\section*{Double counting and the energy error of an SCF step}

\textbf{Conventions.} Hartree atomic units are used, angles are in radians, and orbitals are real and expanded in a fixed finite basis. The $N$ electrons form a closed shell. The energy functional is
\begin{equation}
E[n]=T_s[n]+\int v\,n+W[n],\qquad w[n]=\frac{\delta W}{\delta n},\qquad K=\frac{\delta w}{\delta n},
\label{eq:functional}
\end{equation}
where $v$ is the external potential and $W$ is the smooth interaction functional (Hartree plus exchange-correlation). $T_s[n]$ is the lowest kinetic energy among closed-shell determinants of the basis that have density $n$.

One SCF step builds $V_{\rm in}=v+w[n_{\rm in}]$, fills the $N/2$ lowest orbitals twice and returns their density $n_{\rm out}$. The potential belonging to the output density is $V_{\rm out}=v+w[n_{\rm out}]$, and the residual is $R=n_{\rm out}-n_{\rm in}$. A fixed point $n_*$ has $R=0$ and energy $E_*=E[n_*]$. A gap between filled and empty orbitals is assumed at $n_*$, so that $n_{\rm out}$ depends smoothly on $n_{\rm in}$ nearby.

\subsection*{Problem 1: three energies from one set of eigenvalues}

Let $B=2\sum_i\varepsilon_i$ be the sum over the filled orbitals of $V_{\rm in}$. Consider
\begin{equation}
\begin{aligned}
E_{\rm KS}&=B-\int n_{\rm out}V_{\rm in}+\int v\,n_{\rm out}+W[n_{\rm out}],\\
E_{\rm Har}&=B-\int n_{\rm in}\,w[n_{\rm in}]+W[n_{\rm in}],\\
E_{\rm mix}&=B-\int n_{\rm out}\,w[n_{\rm out}]+W[n_{\rm out}].
\end{aligned}
\label{eq:three}
\end{equation}
These are the Kohn--Sham form, the Harris form, and the inconsistent form that joins eigenvalues of $V_{\rm in}$ to double counting from $n_{\rm out}$. Express $E_{\rm KS}$ and $E_{\rm mix}$ through $E[n_{\rm out}]$.

\textbf{Solution.} The filled orbitals minimise the kinetic energy plus $\int V_{\rm in}n$ among closed-shell determinants. Determinants with the same density $n_{\rm out}$ share the potential term, so the filled orbitals also have the lowest kinetic energy for that density. Hence
\begin{equation}
B=T_s[n_{\rm out}]+\int V_{\rm in}\,n_{\rm out}.
\label{eq:band}
\end{equation}
Inserting this in the first line of \eqref{eq:three} gives $E_{\rm KS}=E[n_{\rm out}]$. In the third line, write $w[n_{\rm out}]=V_{\rm out}-v$:
\begin{equation}
E_{\rm mix}=E[n_{\rm out}]+\int n_{\rm out}\,(V_{\rm in}-V_{\rm out}).
\label{eq:mix}
\end{equation}
Both equations hold for any size of the residual.

\subsection*{Problem 2: the distance between Harris and Kohn--Sham}

Show that $E_{\rm Har}$ and $E_{\rm KS}$ differ at second order in $R$.

\textbf{Solution.} With \eqref{eq:band} and $V_{\rm in}=v+w[n_{\rm in}]$, subtraction gives
\begin{equation}
E_{\rm Har}-E_{\rm KS}=W[n_{\rm in}]+\int w[n_{\rm in}]\,R-W[n_{\rm out}].
\end{equation}
The first two terms are the linear Taylor expansion of $W[n_{\rm out}]$ about $n_{\rm in}$. The remainder is
\begin{equation}
E_{\rm Har}-E_{\rm KS}=-\frac12\iint R\,K\,R+O(R^3),
\label{eq:harks}
\end{equation}
with $K$ taken at $n_{\rm in}$. If $W$ is quadratic in $n$, the cubic remainder vanishes.

\subsection*{Problem 3: errors relative to the converged energy}

Find the order in $R$ of the error of each form. Assume that the linearised map from $n_{\rm in}-n_*$ to $R$ is invertible, so that $n_{\rm in}-n_*=O(R)$.

\textbf{Solution.} Vary $n_{\rm in}$. First-order perturbation theory gives $\delta B=\int n_{\rm out}\,\delta w$, where $\delta w$ is the change of $w[n_{\rm in}]$. The double-counting terms of $E_{\rm Har}$ change by
\begin{equation}
-\int n_{\rm in}\,\delta w-\int w\,\delta n_{\rm in}+\int w\,\delta n_{\rm in}=-\int n_{\rm in}\,\delta w .
\end{equation}
The sum is
\begin{equation}
\delta E_{\rm Har}=\int R\,\delta w ,
\end{equation}
which vanishes at the fixed point. There $E_{\rm Har}=E_*$, so $E_{\rm Har}-E_*=O(R^2)$. By \eqref{eq:harks}, $E_{\rm KS}-E_*=O(R^2)$ as well.

For the inconsistent form, $V_{\rm in}-V_{\rm out}=w[n_{\rm in}]-w[n_{\rm out}]=-KR+O(R^2)$. Equation \eqref{eq:mix} then gives
\begin{equation}
E_{\rm mix}-E_*=-\iint n_*\,K\,R+O(R^2).
\label{eq:first}
\end{equation}
The error is of first order unless this particular integral vanishes. The second-order property of the other two forms comes from stationarity, which the inconsistent double counting destroys.

\subsection*{Problem 4: the Hartree functional of H$^-$}

Two electrons of opposite spin share the normalised orbital $\phi$ in the field $v=-1/r$. In the Hartree iteration each electron feels the charge of the other one. Write the three energies for this case.

\textbf{Solution.} Let
\begin{equation}
(a|b)=\iint\frac{a(\mathbf r)\,b(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
The density is $n=2\phi^2$, and the repulsion of the pair is $W=(\phi^2|\phi^2)=\frac14(n|n)$. Its derivative $w$ is the potential of $n/2=\phi^2$, which is the charge of one electron, as required. With $B=2\varepsilon$ and $\rho=\phi^2$, equation \eqref{eq:three} becomes
\begin{equation}
\begin{aligned}
E_{\rm KS}&=2\varepsilon-2(\rho_{\rm out}|\rho_{\rm in})+(\rho_{\rm out}|\rho_{\rm out}),\\
E_{\rm Har}&=2\varepsilon-(\rho_{\rm in}|\rho_{\rm in}),\\
E_{\rm mix}&=2\varepsilon-(\rho_{\rm out}|\rho_{\rm out}).
\end{aligned}
\end{equation}
The differences are
\begin{equation}
\begin{aligned}
E_{\rm mix}-E_{\rm KS}&=2(\rho_{\rm out}|\rho_{\rm in}-\rho_{\rm out}),\\
E_{\rm Har}-E_{\rm KS}&=-(\rho_{\rm out}-\rho_{\rm in}|\rho_{\rm out}-\rho_{\rm in}).
\end{aligned}
\label{eq:hdiff}
\end{equation}
The Coulomb form $(a|a)$ is positive for $a\neq0$, so here $E_{\rm Har}\le E_{\rm KS}$ at every step.

\subsection*{Problem 5: a two-function model with a known fixed point}

Take the spherical basis functions $\chi_i=\sqrt{\lambda}\,P_i(\lambda r)/(\sqrt{4\pi}\,r)$ with $u=\lambda r$ and
\begin{equation}
P_0=2u\,e^{-u},\qquad P_1=\frac{2}{\sqrt3}(3u-2u^2)\,e^{-u}.
\end{equation}
They are orthonormal. Choose $\lambda$ so that $\chi_0$ is a self-consistent orbital of H$^-$ within this model basis.

\textbf{Solution.} The one-electron elements are $h_{ij}=\frac{\lambda^2}{2}\int P_i'P_j'\,du-\lambda\int P_iP_j\,u^{-1}du$, that is
\begin{equation}
h=\lambda^2\begin{pmatrix}\frac12&\frac1{\sqrt3}\\ \frac1{\sqrt3}&\frac76\end{pmatrix}
-\lambda\begin{pmatrix}1&\frac1{\sqrt3}\\ \frac1{\sqrt3}&1\end{pmatrix}.
\end{equation}
The charge $P_iP_j$ has the potential $\lambda Y_{ij}$, where $(uY_{ij})''=-P_iP_j/u$, with $uY_{ij}=0$ at the origin and $uY_{ij}\to\delta_{ij}$ at infinity:
\begin{equation}
\begin{aligned}
Y_{00}&=\frac1u-e^{-2u}\Big(1+\frac1u\Big),\qquad
Y_{01}=\frac{1+2u}{\sqrt3}\,e^{-2u},\\
Y_{11}&=\frac1u-e^{-2u}\Big(1+\frac1u+\frac{4u^2}{3}\Big).
\end{aligned}
\end{equation}
Write $(ij|kl)=(\chi_i\chi_j|\chi_k\chi_l)=\lambda\int P_iP_jY_{kl}\,du$. Integration gives
\begin{equation}
\begin{aligned}
(00|00)&=\frac{5\lambda}{8},& (00|01)&=\frac{5\lambda}{16\sqrt3},& (00|11)&=\frac{\lambda}{2},\\
(01|01)&=\frac{\lambda}{8},& (01|11)&=\frac{\lambda}{4\sqrt3},& (11|11)&=\frac{7\lambda}{16}.
\end{aligned}
\end{equation}
With $\phi=\chi_0$ the one-electron Hamiltonian $F=h+w$ has the off-diagonal element
\begin{equation}
F_{01}=h_{01}+(00|01)=\frac{\lambda}{\sqrt3}\Big(\lambda-1+\frac5{16}\Big).
\end{equation}
It vanishes for $\lambda=\frac{11}{16}$. The level spacing is then
\begin{equation}
F_{11}-F_{00}=\frac{2\lambda^2}{3}-\frac{\lambda}{8}=\frac{\lambda}{3}>0 ,
\end{equation}
so $\chi_0$ is the lower eigenvector and reproduces itself. The converged energy is $E_*=2h_{00}+(00|00)=-\lambda^2$, or $-12.9$ eV for this basis.

\subsection*{Problem 6: the SCF map as a map of one angle}

Start from $\phi=\cos\theta\,\chi_0+\sin\theta\,\chi_1$ with $\lambda=\frac{11}{16}$. Find the output angle, and its linear part near the fixed point $\theta=0$.

\textbf{Solution.} The potential now comes from the charge $\cos^2\theta\,\chi_0^2+2\sin\theta\cos\theta\,\chi_0\chi_1+\sin^2\theta\,\chi_1^2$. Inserting the Coulomb elements gives
\begin{equation}
\begin{aligned}
F_{01}(\theta)&=\lambda\Big[\frac{\sin\theta\cos\theta}{4}-\frac{\sin^2\theta}{16\sqrt3}\Big],\\
D(\theta)=F_{11}-F_{00}&=\lambda\Big[\frac13-\frac{\sin\theta\cos\theta}{8\sqrt3}+\frac{\sin^2\theta}{16}\Big].
\end{aligned}
\label{eq:fock}
\end{equation}
For $D>0$ the lower eigenvector has the angle
\begin{equation}
\theta_{\rm out}=-\frac12\arctan\frac{2F_{01}(\theta)}{D(\theta)}=-\frac34\,\theta+O(\theta^2).
\label{eq:map}
\end{equation}
The linearised iteration without mixing therefore converges with alternating sign. The residual angle is $\theta_{\rm out}-\theta=-\frac74\theta$ to first order, so the invertibility assumed in Problem 3 holds within this family.

\subsection*{Problem 7: the three errors for H$^-$}

Find the leading error of each energy as a function of the input angle $\theta$. Evaluate the full model at $\theta=0.1$ and at half that angle. Then count the updates $n_{\rm in}\leftarrow n_{\rm out}$ after which the leading error lies below $2$ meV.

\textbf{Solution.} The slope of the energy functional is
\begin{equation}
\frac{dE}{d\theta}=4\Big[F_{01}(\theta)\cos2\theta+\frac12D(\theta)\sin2\theta\Big]
=4\Big(\frac{\lambda}{4}+\frac{\lambda}{3}\Big)\theta+O(\theta^2)=\frac{7\lambda}{3}\,\theta+O(\theta^2).
\end{equation}
Integrating and evaluating at $\theta_{\rm out}=-\frac34\theta$ gives
\begin{equation}
E_{\rm KS}-E_*=\frac{7\lambda}{6}\cdot\frac{9}{16}\,\theta^2=\frac{21\lambda}{32}\,\theta^2+O(\theta^3).
\end{equation}
To first order, $\rho_{\rm out}-\rho_{\rm in}=2(\theta_{\rm out}-\theta)\chi_0\chi_1=-\frac72\,\theta\,\chi_0\chi_1$. The differences \eqref{eq:hdiff} become
\begin{equation}
\begin{aligned}
E_{\rm Har}-E_{\rm KS}&=-\frac{49}{4}\,\theta^2\,(01|01)+O(\theta^3)=-\frac{49\lambda}{32}\,\theta^2+O(\theta^3),\\
E_{\rm mix}-E_{\rm KS}&=7\,\theta\,(00|01)+O(\theta^2)=\frac{35\lambda}{16\sqrt3}\,\theta+O(\theta^2).
\end{aligned}
\end{equation}
Hence
\begin{equation}
E_{\rm Har}-E_*=-\frac{7\lambda}{8}\,\theta^2+O(\theta^3),\qquad
E_{\rm mix}-E_*=\frac{35\lambda}{16\sqrt3}\,\theta+O(\theta^2).
\label{eq:final}
\end{equation}
The table uses the full map \eqref{eq:map} and the unexpanded energies. Errors are relative to $E_*$, in eV.

\begin{center}
\begin{tabular}{lccc}
Form & $\theta=0.1$ & $\theta=0.050$ & ratio\\
\hline
Kohn--Sham & $0.121$ & $0.0308$ & $3.94$\\
Harris & $-0.158$ & $-0.0404$ & $3.91$\\
Inconsistent & $2.20$ & $1.14$ & $1.92$
\end{tabular}
\end{center}

The ratios lie near 4 for the two consistent forms and near 2 for the inconsistent one, as second-order and first-order errors require.

The magnitude of the energy error, $|E-E_*|$, is plotted against the input angle $\theta$ on logarithmic axes, for the full model with $\lambda=\frac{11}{16}$. Towards small angles the Kohn--Sham and Harris errors fall with slope 2 and the inconsistent one only with slope 1, so the gap between them widens as the fixed point is approached.

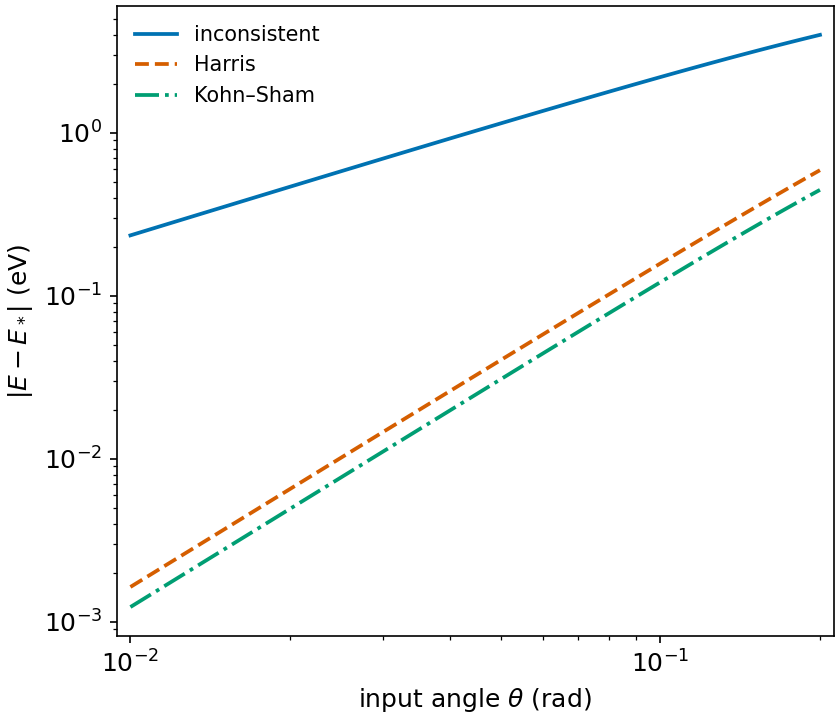

Under the linearised map, $p$ updates multiply $\theta$ by $(-\frac34)^p$. The leading error of $E_{\rm mix}$ then shrinks by $\frac34$ per update and changes sign each time. The other two shrink by $\frac9{16}$ and keep their signs. Starting from $\theta=0.1$, the leading errors fall below $2$ meV after $8$ updates for Kohn--Sham, $8$ for Harris and $25$ for the inconsistent form. All three counts describe the same sequence of densities. The extra updates are the cost of pairing eigenvalues of $V_{\rm in}$ with double counting from $n_{\rm out}$.